INTERVALLEY PARTITION NOISE: A GUIDED CHAIN OF PROBLEMS

An electron that jumps between valleys with different drift velocities has a fluctuating velocity, even if its motion inside each valley is perfectly smooth. The eight problems below turn this statement into a diffusion coefficient, a noise spectrum and numbers. At each line marked PREDICT, stop and commit to an answer before reading on.

Conventions. Velocities are components along the force that the field exerts on an electron. Angle brackets are averages in the steady state, and δv = v − ⟨v⟩. The velocity covariance is C(t) = ⟨δv(0) δv(t)⟩. The frequency-dependent longitudinal diffusion coefficient is

D(f) = ∫₀^∞ C(t) cos(2πft) dt.

Spectra are one-sided: the variance is the integral of S(f) over f from 0 to ∞. By the Wiener–Khinchin theorem, S_v(f) = 4D(f).

PROBLEM 1. How fast is the valley forgotten?

An electron in valley 1 jumps to valley 2 at the constant rate r₁₂, and one in valley 2 jumps back at the constant rate r₂₁. Neither rate depends on the past. Find the steady populations p₁ and p₂, and the probability P₁₁(t) that an electron in valley 1 at time 0 is in valley 1 at time t.

PREDICT: does the memory decay at the rate r₁₂, at r₂₁, or at some combination?

Solution. Let P(t) be the probability of being in valley 1. Loss and gain give

dP/dt = −r₁₂P + r₂₁(1 − P) = r₂₁ − P/τ, with 1/τ = r₁₂ + r₂₁.

The decay rate is the sum. Jumps out of valley 1 lower an excess there, and the matching deficit in valley 2 lowers the return flow as well.

Setting dP/dt = 0 gives

p₁ = r₂₁τ, p₂ = r₁₂τ, p₁ + p₂ = 1.

With P(0) = 1 the solution is

P₁₁(t) = p₁ + p₂ exp(−t/τ).

PROBLEM 2. From populations to velocity covariance

Let V(t) equal v₁ while the electron is in valley 1 and v₂ while it is in valley 2. Find the covariance of V.

PREDICT: what is its value at t = 0? You need the variance of a quantity with two possible values.

Solution. Define m(t) = 1 in valley 1 and m(t) = 0 in valley 2. Then V = v₂ + (v₁ − v₂)m, so the covariance of V is (v₁ − v₂)² times that of m.

The product m(0)m(t) equals 1 if the electron is in valley 1 at both times, and 0 otherwise. Hence

⟨m(0)m(t)⟩ − ⟨m⟩² = p₁P₁₁(t) − p₁² = p₁(p₁ + p₂ exp(−t/τ) − p₁) = p₁p₂ exp(−t/τ).

For t ≥ 0 the covariance is therefore

C_iv(t) = p₁p₂(v₁ − v₂)² exp(−t/τ).

At t = 0 it is p₁p₂(v₁ − v₂)². It vanishes if one valley is empty or if the two velocities agree.

PROBLEM 3. The diffusion coefficient

Find D_iv(f), and confirm that D_iv(0) describes the spreading of a group of electrons.

PREDICT: at which frequency has D_iv fallen to half its low-frequency value?

Solution. The cosine is the real part of exp(i2πft), so the time integral is

Re ∫₀^∞ exp[−(1/τ − i2πf)t] dt = Re 1/(1/τ − i2πf) = τ/[1 + (2πfτ)²].

This gives the central result:

D_iv(f) = p₁p₂(v₁ − v₂)² τ/[1 + (2πfτ)²].

The half-value frequency is f_c = 1/(2πτ).

For the spreading, the displacement is the time integral of V. Its variance after a time t is

2∫₀ᵗ (t − s)C_iv(s) ds = 2D_iv(0)[t − τ(1 − exp(−t/τ))].

Divided by 2t, this tends to D_iv(0) as t grows. Electrons that happen to spend longer in the faster valley run ahead of the others, and this difference in residence time spreads the group.

PROBLEM 4. Which exchange rate gives the most noise?

Keep r₂₁ and the velocities fixed and vary r₁₂. Find the largest D_iv(0).

PREDICT: the product p₁p₂ peaks at equal populations. Does D_iv(0) peak there too?

Solution. Insert p₁ = r₂₁τ and p₂ = r₁₂τ:

D_iv(0) = (v₁ − v₂)² r₁₂r₂₁/(r₁₂ + r₂₁)³.

Its derivative with respect to r₁₂ is

(v₁ − v₂)² r₂₁(r₂₁ − 2r₁₂)/(r₁₂ + r₂₁)⁴.

This is positive below r₁₂ = r₂₁/2 and negative above it, so the maximum lies at r₁₂ = r₂₁/2. There p₁ = 2/3, not 1/2. Raising r₁₂ also shortens τ, and that moves the peak away from equal populations. The peak value is

D_max = 4(v₁ − v₂)²/(27r₂₁).

PROBLEM 5. Why the contribution adds

A real path has scatter inside each valley. Write v(t) = V(t) + u(t), where u is the departure from the drift velocity of the valley occupied at that moment. Assume that u has zero mean over all electrons that share the same valley history. Show that the diffusion coefficients add.

PREDICT: which terms in the covariance of V + u threaten the simple sum?

Solution. The threat comes from the cross terms ⟨δV(0)u(t)⟩ and ⟨u(0)δV(t)⟩. Average first over electrons with one given valley history. Then δV is a fixed number at every time, and the average of u is zero. Both cross terms vanish for each history, and so they vanish in the full average. What remains is

D(f) = D_in(f) + D_iv(f),

where D_in(f) is the cosine integral of ⟨u(0)u(t)⟩.

A concrete case shows what D_in contains. While the electron stays in valley i, let u have the covariance σᵢ² exp(−t/θᵢ), and let each jump to the other valley redraw u without memory. Staying in valley 1 for a time t has the probability exp(−r₁₂t), and likewise for valley 2 with r₂₁. Therefore

D_in(0) = p₁σ₁²/(1/θ₁ + r₁₂) + p₂σ₂²/(1/θ₂ + r₂₁).

The velocity difference v₁ − v₂ does not appear here. It enters through D_iv.

PROBLEM 6. Six valleys, two groups

Now take a model of n-type silicon with the field along the [100] axis. The model assumes six equivalent valleys, two on each of the three cube axes. Group 1 is the pair on the field axis, with drift velocity v₁. Group 2 is the other four, with drift velocity v₂. An electron jumps into each valley on a different axis at the rate w₁ if it starts in group 1, and w₂ if it starts in group 2. Jumps between the two valleys of one axis may also occur. Find r₁₂, r₂₁, τ and p₁.

PREDICT: an electron in group 2 has four valleys on different axes to jump to. How many of those jumps change its drift velocity?

Solution. From group 1, all four target valleys lie in group 2. From group 2, two targets lie in group 1 and two lie on the other transverse axis, where the drift velocity is again v₂. Thus

r₁₂ = 4w₁, r₂₁ = 2w₂, 1/τ = 4w₁ + 2w₂,

p₁ = 2w₂/(4w₁ + 2w₂) = w₂/(2w₁ + w₂).

Every valley in a group has the same total rate into the other group. The group label therefore obeys the two-state equation of Problem 1, and the results of Problems 2 to 5 apply to it. Jumps within a group leave V unchanged and drop out of τ.

If w₁ = w₂, then p₁ = 1/3, the share of two valleys among six.

PROBLEM 7. Jump rates on a cold lattice

Let the jumps absorb or emit a phonon of energy ħω. The phonons are in equilibrium at the lattice temperature T, with the occupation n = 1/[exp(ħω/kT) − 1]. For an electron of kinetic energy E, the model rates into one target valley are

absorption: W₀ n √[(E + ħω)/ħω],
emission: W₀ (n + 1) √[(E − ħω)/ħω] for E > ħω, and zero otherwise.

Between jumps the electron's energy is redistributed so quickly that a mean rate applies. The energies in each valley follow a Maxwell distribution, proportional to √E exp(−E/kT_e), with an electron temperature T_e. Find the mean rate w(T_e).

PREDICT: the emission average starts at E = ħω. Which shift of variable turns it into the absorption average?

Solution. Write x = ħω/kT_e and E = ħωy. The normalised Maxwell distribution gives the absorption average W₀nG, with

G(x) = (2/√π) x^(3/2) ∫₀^∞ √[y(y + 1)] exp(−xy) dy.

In the emission integral, replace y by y + 1. The square roots become the same product, and the exponential supplies a factor exp(−x). The emission average is W₀(n + 1)exp(−x)G.

To evaluate G, set y + 1/2 = (cosh s)/2. The integral becomes

(1/4) exp(x/2) ∫₀^∞ sinh²s exp[−(x/2)cosh s] ds = exp(x/2) K₁(x/2)/(2x),

where K₁(z) = z∫₀^∞ sinh²s exp(−z cosh s) ds is a modified Bessel function. The mean rate is

w(T_e) = W₀ [n + (n + 1)exp(−x)] √(x/π) exp(x/2) K₁(x/2).

The ratio of emission to absorption is (n + 1)exp(−x)/n = exp(ħω/kT − ħω/kT_e). It equals 1 when the electrons have the lattice temperature, and it exceeds 1 when they are hotter.

PREDICT: which group empties faster per target valley, the hotter or the cooler one?

The hotter one. Neither rate falls as E rises, and heating a Maxwell distribution scales all its energies upward. So w rises with T_e.

PROBLEM 8. The silicon model at 77 K

The lattice is at 77 K and the field lies along [100]. The following parameters of the model are assumed:

phonon energy ħω = 50 meV
rate constant W₀ = 10¹² s⁻¹
electron temperatures T₁ = 150 K in group 1 and T₂ = 250 K in group 2
drift velocities v₁ = 4 × 10⁶ cm/s and v₂ = 8 × 10⁶ cm/s
intravalley part D_in = 20 cm²/s, taken as independent of frequency

All results below belong to this model.

(a) Find the populations and τ.

PREDICT: is the share of group 1 above or below 1/3?

Solution. The formula of Problem 7 gives

w₁ = w(T₁) = 2.51 × 10¹⁰ s⁻¹
w₂ = w(T₂) = 1.25 × 10¹¹ s⁻¹

The emission-to-absorption ratio is 39.1 in group 1 and 184 in group 2. Problem 6 then gives

r₁₂ = 1.00 × 10¹¹ s⁻¹, r₂₁ = 2.51 × 10¹¹ s⁻¹
p₁ = 0.714, p₂ = 0.286
τ = 2.85 ps

The share p₁ is above 1/3. The four hotter valleys lose electrons faster per target valley, and the cooler pair collects them.

(b) Find D_iv at low frequency, at 10 GHz and at 100 GHz.

Solution. Problem 3 gives

D_iv(0) = 9.31 cm²/s
f_c = 55.9 GHz
D_iv(10 GHz) = 9.02 cm²/s
D_iv(100 GHz) = 2.21 cm²/s

The first of the two frequencies lies below f_c and the second above it, so the second value is less than half of D_iv(0).

Problem 4 supplies a yardstick. For the same r₂₁ and the same velocities, the largest possible D_iv(0) is 9.46 cm²/s. The model reaches a fraction 0.984 of it, with r₁₂/r₂₁ = 0.401 against the optimum of 1/2.

The ratio r₁₂/r₂₁ is varied in the plot of D_iv(0), while r₂₁ stays at 2.51 × 10¹¹ s⁻¹ and the drift velocities at v₁ = 4 × 10⁶ cm/s and v₂ = 8 × 10⁶ cm/s. The curve climbs steeply from zero to a broad maximum and then falls slowly. The model sits just to the left of the maximum, whereas equal populations lie to the right of it, where D_iv(0) is already lower.

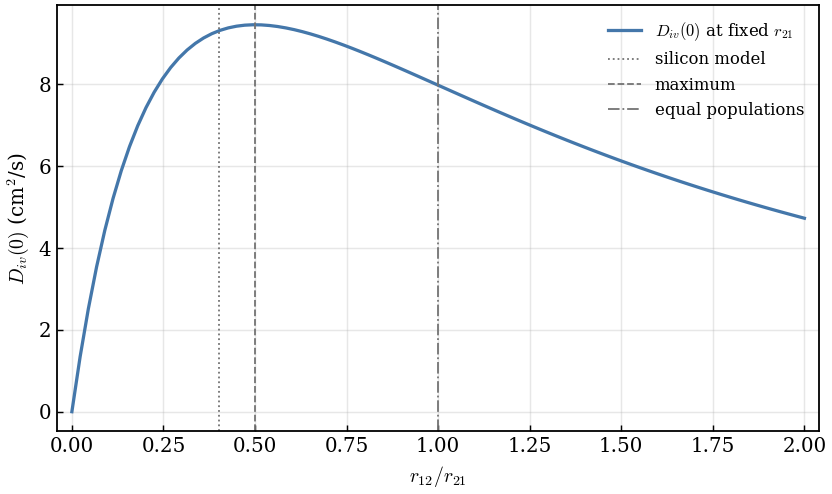

(c) A uniform bar of length L = 5000 nm holds N = 10⁶ independent electrons, and its terminals are kept at constant voltage. Each electron that leaves at one end is replaced at the other end by one with the same valley and velocity. Find the current noise at 10 GHz.

PREDICT: does the spectrum of the total current grow as N or as N²?

Solution. By the Shockley–Ramo theorem for a uniform bar, one electron drives a terminal current of magnitude qv/L, where q is the elementary charge. The replacement rule keeps each velocity record unbroken. For independent electrons the spectra add, so the total grows as N:

S_I(f) = N(q/L)² S_v(f) = 4q²N[D_in + D_iv(f)]/L².

At 10 GHz this is 1.19 × 10⁻²³ A²/Hz. The intravalley part alone gives 8.21 × 10⁻²⁴ A²/Hz. Intervalley exchange therefore raises the noise power by 1.62 dB.

(d) Turn the field to the [111] direction and let it heat the electrons again.

PREDICT: what becomes of D_iv?

Solution. A rotation by one third of a turn about [111] leaves the field unchanged and carries each cube axis into the next. Equivalent valleys on the three axes then have the same drift velocity along the field. With v₁ = v₂ the factor (v₁ − v₂)² is zero, and D_iv(f) = 0 at every frequency. The electrons still jump between valleys, but the jumps no longer change the drift velocity along the field.